# Response of a d–d nuclear attraction integral in Cu₂

## The integral and its closed form

**Lecturer:** We work in atomic units: lengths in bohr, Gaussian exponents in bohr$^{-2}$, energies in hartree. Two copper nuclei, point charges with $Z=$ 29, sit at the origin $\mathbf A$ and at $\mathbf B$ on the positive $z$ axis, $R=$ 4.2 bohr apart. Each carries one primitive Cartesian Gaussian,

$$g_A=N_Ax_A^{l_1}y_A^{m_1}z_A^{n_1}e^{-ar_A^2},\qquad g_B=N_Bx_B^{l_2}y_B^{m_2}z_B^{n_2}e^{-br_B^2}.$$

Here $x_A=x-A_x$ and $r_A=|\mathbf r-\mathbf A|$, likewise for other centres, and the positive constants $N_A$, $N_B$ normalise the functions. The attraction to one charge $Z$ at $\mathbf C$ has the matrix element

$$V=-Z\int\frac{g_Ag_B}{r_C}\,d^3r.$$

In the reference case both functions are $d_{xy}$, the charge is nucleus A, and both exponents have the assumed value $\alpha=$ 0.4. Every number below belongs to this two-function model. We change one condition at a time, predict the sign and size of the effect, and then calculate it.

**Student:** The integrand has up to three centres, and $1/r_C$ does not split into factors for $x$, $y$ and $z$. How do you get a formula to predict from?

**Lecturer:** First merge two centres. Completing the square gives $e^{-ar_A^2}e^{-br_B^2}=K_{AB}e^{-pr_P^2}$, with

$$p=a+b,\qquad \mathbf P=\frac{a\mathbf A+b\mathbf B}{p},\qquad K_{AB}=e^{-ab|\mathbf A-\mathbf B|^2/p}.$$

Write $X_{PA}=P_x-A_x$, and likewise $X_{PB}$ and $X_{PC}$. Expanding the polynomial factors about $\mathbf P$ defines the coefficients $f_l$:

$$(x_P+X_{PA})^{l_1}(x_P+X_{PB})^{l_2}=\sum_{l=0}^{l_1+l_2}f_l(l_1,l_2,X_{PA},X_{PB})\,x_P^l.$$

Next insert $1/r_C=(2/\sqrt\pi)\int_0^\infty e^{-s^2r_C^2}ds$, whose integrand does split. With $D=|\mathbf P-\mathbf C|$, the space integral of $e^{-pr_P^2-s^2r_C^2}$ is $[\pi/(p+s^2)]^{3/2}e^{-ps^2D^2/(p+s^2)}$. The substitution $t^2=s^2/(p+s^2)$, with $ds=\sqrt p\,(1-t^2)^{-3/2}dt$, then gives

$$\int\frac{e^{-pr_P^2}}{r_C}\,d^3r=\frac{2\pi}{p}F_0(T),\qquad T=pD^2,\qquad F_n(T)=\int_0^1t^{2n}e^{-Tt^2}dt.\tag{1}$$

The $F_n$ are the Boys functions, and they obey $F_n'=-F_{n+1}$.

**Student:** That covers s functions. My d functions put powers of $x_P$ under the integral.

**Lecturer:** Those powers can be traded for derivatives with respect to $P_x$. The expansion of a power in Hermite polynomials reads

$$x_P^le^{-px_P^2}=\sum_{r=0}^{\lfloor l/2\rfloor}\frac{l!\,(4p)^{-r}}{r!\,(l-2r)!}\left(\frac1{2p}\frac{\partial}{\partial P_x}\right)^{l-2r}e^{-px_P^2}.$$

The derivatives come outside the integral and act on (1). Since $T$ is quadratic in $X_{PC}$, the chain rule gives

$$\frac{\partial^kF_n}{\partial P_x^k}=\sum_{u=0}^{\lfloor k/2\rfloor}\frac{(-1)^{k-u}k!\,p^u(2pX_{PC})^{k-2u}}{u!\,(k-2u)!}F_{n+k-u}.$$

Put $k=l-2r$ and multiply. The powers of $p$ combine to $(4p)^{-r-u}$, the sign is $(-1)^{l+u}$, and the order of the Boys function rises by $I=l-2r-u$. Repeating this for $y$ and $z$, with orders $J$ and $L$, gives the formula of Taketa, Huzinaga and O-ohata:

$$V=-ZN_AN_B\frac{2\pi}{p}K_{AB}\sum\mathcal A_x\mathcal A_y\mathcal A_z\,F_{I+J+L}(T),\tag{2}$$

$$\mathcal A_x(l,r,u)=(-1)^{l+u}f_l\,\frac{l!\,X_{PC}^{\,l-2r-2u}(4p)^{-r-u}}{r!\,u!\,(l-2r-2u)!}.$$

The sum runs over non-negative integers with $l\le l_1+l_2$ and $2r+2u\le l$, and over the corresponding triples for $y$ and $z$.

## The reference case

**Student:** That is a sum over nine indices with alternating signs. How can anyone read a trend from it?

**Lecturer:** Take two $d_{xy}$ functions and a charge anywhere on the bond axis, so that $X_{PA}=X_{PB}=X_{PC}=0$. Then $f_2=1$, the other $f_l$ vanish, and two terms survive. The triple $(l,r,u)=(2,1,0)$ gives $1/(2p)$ at order 0, and $(2,0,1)$ gives $-1/(2p)$ at order 1.

A term of order $I$ puts a factor $\tau^I$, with $\tau=t^2$, into the Boys integrand. The $x$ direction therefore contributes the polynomial $(1-\tau)/(2p)$. So does $y$, while $z$ contributes 1. The whole sum is $G(T)/(4p^2)$, where

$$G(T)=F_0-2F_1+F_2=\int_0^1(1-t^2)^2e^{-Tt^2}dt.$$

The overlap of the two functions is $S=N_AN_BK_{AB}(\pi/p)^{3/2}/(4p^2)$, and normalisation requires $N_A^2=16a^2(2a/\pi)^{3/2}$, likewise for $N_B$. Hence

$$V=-ZS\varphi,\qquad S=\left(\frac{2\sqrt{ab}}{p}\right)^{7/2}K_{AB},\qquad \varphi=2\sqrt{\frac p\pi}\,G(T).\tag{3}$$

In the reference case $D=R/2$, and the values are $T_0=$ 3.53, $S_0=$ 0.0294 and $\varphi_0=$ 0.369 bohr$^{-1}$. They give $V_0=$ −0.315 hartree. Since $V_0$ is negative, a ratio $V/V_0$ above 1 means a more negative integral.

**Student:** Evaluating $G$ is still a calculation. What do I reason with beforehand?

**Lecturer:** By the definition of $V$, the factor $\varphi$ is the mean of $1/r_C$ over a cloud of unit weight proportional to $x^2y^2e^{-pr_P^2}$. This cloud is symmetric about $\mathbf P$. Its mean squares are $3/(2p)$ along $x$, the same along $y$, and $1/(2p)$ along $z$, so $\langle r_C^2\rangle=D^2+7/(2p)$. Jensen's inequality for the convex inverse square root gives

$$\varphi\ge\tilde\varphi=\left(D^2+\frac7{2p}\right)^{-1/2}.\tag{4}$$

In the reference case $\tilde\varphi=$ 0.337 bohr$^{-1}$. Our rule for predicting a size is to multiply the ratio of overlaps by the ratio of the two values of $\tilde\varphi$.

**Student:** A ratio of two lower bounds is no bound at all. Why should I trust even its sign?

**Lecturer:** The rule is an estimate, and we shall compare it with (3) each time. For signs we have a separate tool. Define

$$w(T)=-\frac{G'}{G}=\frac{F_1-2F_2+F_3}{F_0-2F_1+F_2}.$$

This is the mean of $t^2$ under the positive weight $(1-t^2)^2e^{-Tt^2}$, so it is positive and $G$ decreases. Its derivative is minus the variance of $t^2$, so $w$ decreases too. From $F_n(0)=1/(2n+1)$ we get $G(0)=8/15$ and $w(0)=1/7$, whence

$$0<w(T)\le\tfrac17.\tag{5}$$

## Change 1: move the charge to the midpoint

**Student:** Keep the functions where they are and move the charge from A to the bond midpoint. Now $D=0$. A point cloud would give $-ZS/D$, so does the integral diverge?

**Lecturer:** The overlap does not contain $\mathbf C$, so the whole response lies in $\varphi$. Because $G$ decreases with $T$, the midpoint gives the largest $|V|$ on the axis, and the ratio exceeds 1. It stays finite because the cloud has a width: its root-mean-square radius $\sqrt{7/(2p)}$ is 2.09 bohr, against the 2.10 bohr by which you moved the charge. Equation (4) predicts a ratio $\sqrt{1+2T_0/7}=$ 1.42.

For the calculation, $G(0)=8/15$ gives $\varphi=(16/15)\sqrt{p/\pi}$. Then $V=$ −0.458 hartree, and the ratio is 1.46.

## Change 2: stretch the bond

**Student:** Put the charge back on A and multiply $R$ by $\lambda=$ 1.05. Coulomb's law alone would multiply the integral by $1/\lambda=$ 0.952. What is wrong with that?

**Lecturer:** It leaves out the weight of the cloud. For equal exponents and $\mathbf C=\mathbf A$, the Boys argument is $T=\alpha R^2/2$, which is also the exponent in $K_{AB}$. Thus $S=e^{-T}$ and

$$V=-2Z\sqrt{\frac{2\alpha}{\pi}}\;e^{-T}G(T).\tag{6}$$

Both $e^{-T}$ and $G$ fall as the bond lengthens, so $V$ becomes less negative. The stretch raises $T$ by $\Delta T=(\lambda^2-1)T_0=$ 0.362, which multiplies the overlap by 0.697. The factor from $\tilde\varphi$ is 0.975, closer to 1 than your $1/\lambda$ because the width of the cloud is unchanged. The predicted ratio is 0.679.

**Student:** Can you bracket it, without relying on the estimate?

**Lecturer:** Yes. Equation (6) gives $d\ln|V|/dT=-(1+w)$ at fixed $\alpha$. By (5), the ratio must lie between $e^{-8\Delta T/7}=$ 0.661 and $e^{-\Delta T}=$ 0.697. The calculation gives $V=$ −0.213 hartree and a ratio of 0.677, inside the bracket. For small stretches,

$$\frac{d\ln|V|}{d\ln R}=-2T(1+w).\tag{7}$$

With $w(T_0)=$ 0.0799, this slope is −7.62, where your Coulomb argument would give $-1$.

## Change 3: tighten both functions

**Student:** Restore the bond length and multiply both exponents by $\lambda^2=$ 1.1025. The cloud contracts. Shouldn't a more compact cloud feel a stronger attraction?

**Lecturer:** We can predict this one from Change 2. Rescale the coordinates by $\mathbf r'=\lambda\mathbf r$. Normalised functions with exponent $\lambda^2\alpha$ at separation $R$ become normalised functions with exponent $\alpha$ at separation $\lambda R$, and $1/r_C=\lambda/r_C'$. Therefore

$$V(\lambda^2\alpha,R)=\lambda\,V(\alpha,\lambda R).$$

Our estimate for the stretch, multiplied by $\lambda$, predicts a ratio of 0.713, so the integral weakens. Equation (3) gives $V=$ −0.224 hartree and a ratio of 0.711. The attraction per unit weight does rise, by a factor 1.02, but the overlap is multiplied by 0.697.

**Student:** So two effects compete. Could mine win for another starting exponent?

**Lecturer:** It could. Differentiating (6) at fixed $R$ gives

$$\frac{d\ln|V|}{d\ln\alpha}=\frac12-T(1+w).$$

By (5), this is positive for $T<7/16$ and negative for $T>1/2$. At our bond length, tightening strengthens the integral for exponents below $7/(8R^2)=$ 0.0496 and weakens it for exponents above $1/R^2=$ 0.0567. The assumed exponent lies in the second range, with a slope of −3.31.

## Change 4: double one exponent

**Student:** Now double one exponent and leave the other. The matrix of $-Z/r_C$ is symmetric. Can it matter which one I choose?

**Lecturer:** That symmetry exchanges the two functions together with their centres. You are exchanging the exponents while the centres and the charge stay put.

Either choice gives $p=3\alpha$ and raises $ab/p$ from $\alpha/2$ to $2\alpha/3$. By (3), both multiply the overlap by $(8/9)^{7/4}e^{-T_0/3}=$ 0.251. But $\mathbf P$ moves toward the tighter function, since $D=bR/p$. Doubling $a$ gives $D=R/3$, and doubling $b$ gives $D=2R/3$. The two cases share $p$, and $G$ decreases, so doubling $a$ must leave the larger $|V|$.

The factors from $\tilde\varphi$ are 1.34 and 0.904. Neither makes up for the loss of overlap, so we predict weakening in both cases, with ratios 0.337 and 0.227.

The calculation has $T=$ 2.35 for doubled $a$, giving $V=$ −0.107 hartree and a ratio of 0.341. For doubled $b$ it has $T=$ 9.41, giving $V=$ −0.0689 hartree and a ratio of 0.219.

**Student:** The two nuclei are identical, though. Where has the symmetry of the molecule gone?

**Lecturer:** It appears when you add the attraction to both nuclei. Reflection in the midplane turns the attraction to B with $a$ doubled into the attraction to A with $b$ doubled. The sum over both nuclei is therefore −0.176 hartree for either choice, against $2V_0=$ −0.629 hartree before the change.

## Change 5: put both functions on one atom

**Student:** Is there a d–d integral for which my Coulomb argument works?

**Lecturer:** Restore the exponents, move the first function from A to B, and keep the charge at A. The two function centres now coincide, so $K_{AB}=S=1$, $D=R$ and $T=4T_0$. The weight of the cloud grows by $1/S_0=$ 34.1, while its greater distance multiplies $\tilde\varphi$ by 0.632. We predict a stronger integral, with a ratio of 21.5. Equation (3) gives $V=$ −6.44 hartree and a ratio of 20.5.

To see your Coulomb law emerge, extend the integral for $G$ to infinity and subtract the added tail:

$$\varphi=\frac1D\left(1-\frac1T+\frac3{4T^2}\right)-\eta,\qquad 0<\eta<2\sqrt{\frac p\pi}\,\frac{e^{-T}}{T^3}.\tag{8}$$

For the bound, put $v=t^2-1$ in the tail. It becomes $e^{-T}\int_0^\infty v^2e^{-Tv}dv/(2\sqrt{1+v})$, and dropping the square root increases it to $e^{-T}/T^3$.

Here the bound on $\eta$ is 2.67 × 10⁻¹⁰ bohr$^{-1}$, and the bracket equals 0.933. That is the factor by which $V$ differs from the point-charge value $-Z/R=$ −6.90 hartree. The bracket grows with $T$ for $T>3/2$, so a stretch by $\lambda$ should weaken this integral by less than your factor $1/\lambda=$ 0.952 would. The calculated factor is 0.958.

The exact $\varphi$ levels off when the charge is inside the cloud and joins your Coulomb law $1/D$ when it is far outside, while the estimate $\tilde\varphi$ stays a little below it throughout. All three are plotted against $D$ on logarithmic axes, for two $d_{xy}$ functions with $p=$ 0.80 bohr$^{-2}$ held fixed. The reference case, at $D=$ 2.10 bohr, lies in the bend between the two regimes, whereas putting both functions on B, at $D=$ 4.2 bohr, brings $\varphi$ close to the Coulomb line.

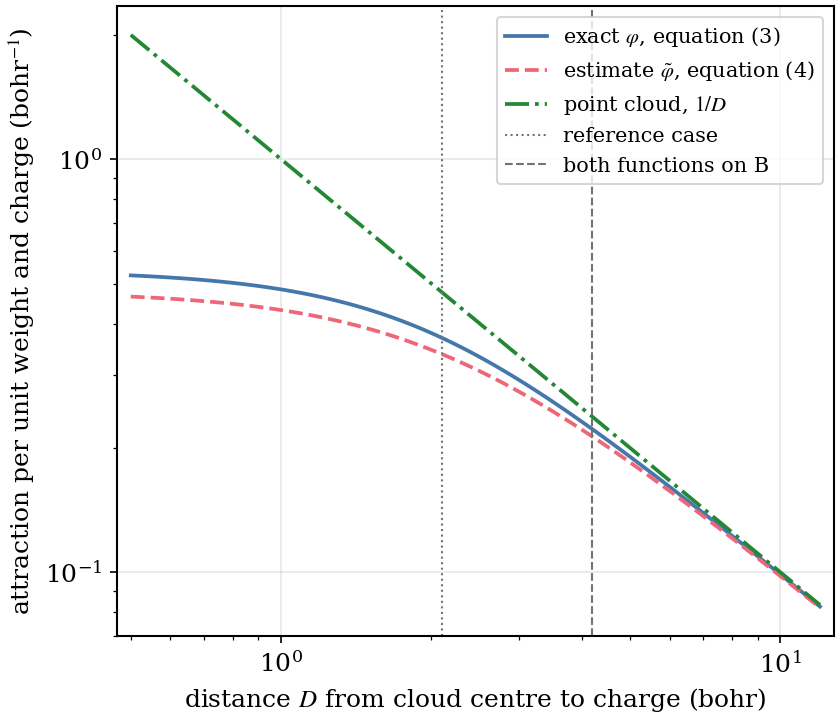

## Change 6: turn the orbitals from δ to π

**Student:** Return to the reference case, but replace both $d_{xy}$ functions, which have δ symmetry about the bond, by $d_{xz}$ functions, which have π symmetry. The exponents and distances are the same, and the potential is negative everywhere. Surely the integral stays negative?

**Lecturer:** The product of the functions now contains $x^2z_Az_B$, and $z_Az_B=z_P^2-D^2$ with $D=R/2$. This is negative between the nuclei, where the Gaussian factor is centred. The normalisation constants are unchanged. In the overlap, the Gaussian mean $1/(2p)$ of $y^2$ is replaced by $1/(2p)-D^2$, so the overlap is multiplied by $1-2T_0=$ −6.06.

The cloud has both signs, so the argument for (4) does not apply. As an estimate, keep the attraction per unit overlap unchanged. We then predict a positive integral, with $V/V_0$ equal to that overlap ratio.

For the calculation, go back to (2). The $x$ direction still gives $(1-\tau)/(2p)$, and $y$ now gives 1. Along $z$, the displacements of $\mathbf P$ from $\mathbf A$, $\mathbf B$ and $\mathbf C$ are $D$, $-D$ and $D$, so $f_0=-D^2$, $f_1=0$ and $f_2=1$. The triple $(2,0,0)$ now survives and adds $D^2$ at order 2. The $z$ polynomial is

$$-D^2+\frac{1-\tau}{2p}+D^2\tau^2=\frac{1-\tau}{2p}\,\bigl[1-2T(1+\tau)\bigr].$$

The integrand is that of the δ case times the square bracket. Averaging the bracket replaces $\tau$ by $w$:

$$\frac{V_\pi}{V_\delta}=1-2T(1+w).\tag{9}$$

The ratio is −6.62, and $V_\pi=$ 2.08 hartree. The prediction missed the term $-2Tw=$ −0.564.

**Student:** How can an attraction have a positive matrix element?

**Lecturer:** It is an off-diagonal element. Replacing $g_B$ by $-g_B$ reverses both $V$ and $S$, so the sign depends on our convention of parallel axes and positive normalisation constants. The quotient $V/S$ is independent of that choice. It is −11.7 hartree for the π pair and −10.7 hartree for the δ pair, negative in both cases.

Now compare (9) with (7). The π-to-δ ratio is 1 plus the logarithmic slope for stretching, so

$$V_\pi=\frac{d}{dR}\,(R\,V_\delta).$$

For equal exponents and the charge on A, the π integral is positive wherever $|V_\delta|$ falls faster than $1/R$.

## The predictions side by side

**Student:** How close did the reasoning come overall?

**Lecturer:** Each row is measured from the reference case.

| Change | $S/S_0$ | Predicted $V/V_0$ | Calculated $V/V_0$ | $V$ (hartree) |
|---|---|---|---|---|
| Charge at midpoint | 1 | 1.42 | 1.46 | −0.458 |
| $R$ times $\lambda$ | 0.697 | 0.679 | 0.677 | −0.213 |
| Exponents times $\lambda^2$ | 0.697 | 0.713 | 0.711 | −0.224 |
| $a$ doubled | 0.251 | 0.337 | 0.341 | −0.107 |
| $b$ doubled | 0.251 | 0.227 | 0.219 | −0.0689 |
| Both functions on B | 34.1 | 21.5 | 20.5 | −6.44 |
| δ to π | −6.06 | −6.06 | −6.62 | 2.08 |

In the six $d_{xy}$ rows, the largest relative error of a prediction is 5.1 percent. In the five of them where the overlap changes, it changes $\ln|V|$ by more than $\varphi$ does, and so it decides whether the integral strengthens or weakens.

**Student:** Which of these formulas may I take to another geometry?

**Lecturer:** Equation (2) holds for any two primitive Cartesian Gaussians with positive exponents and a point charge at any position. Equations (3) to (5) require two $d_{xy}$ functions with their centres and the charge on the $z$ axis, and (8) also requires $D>0$. Equations (6), (7) and (9) require equal exponents, one function on each nucleus, and the charge on one of those nuclei.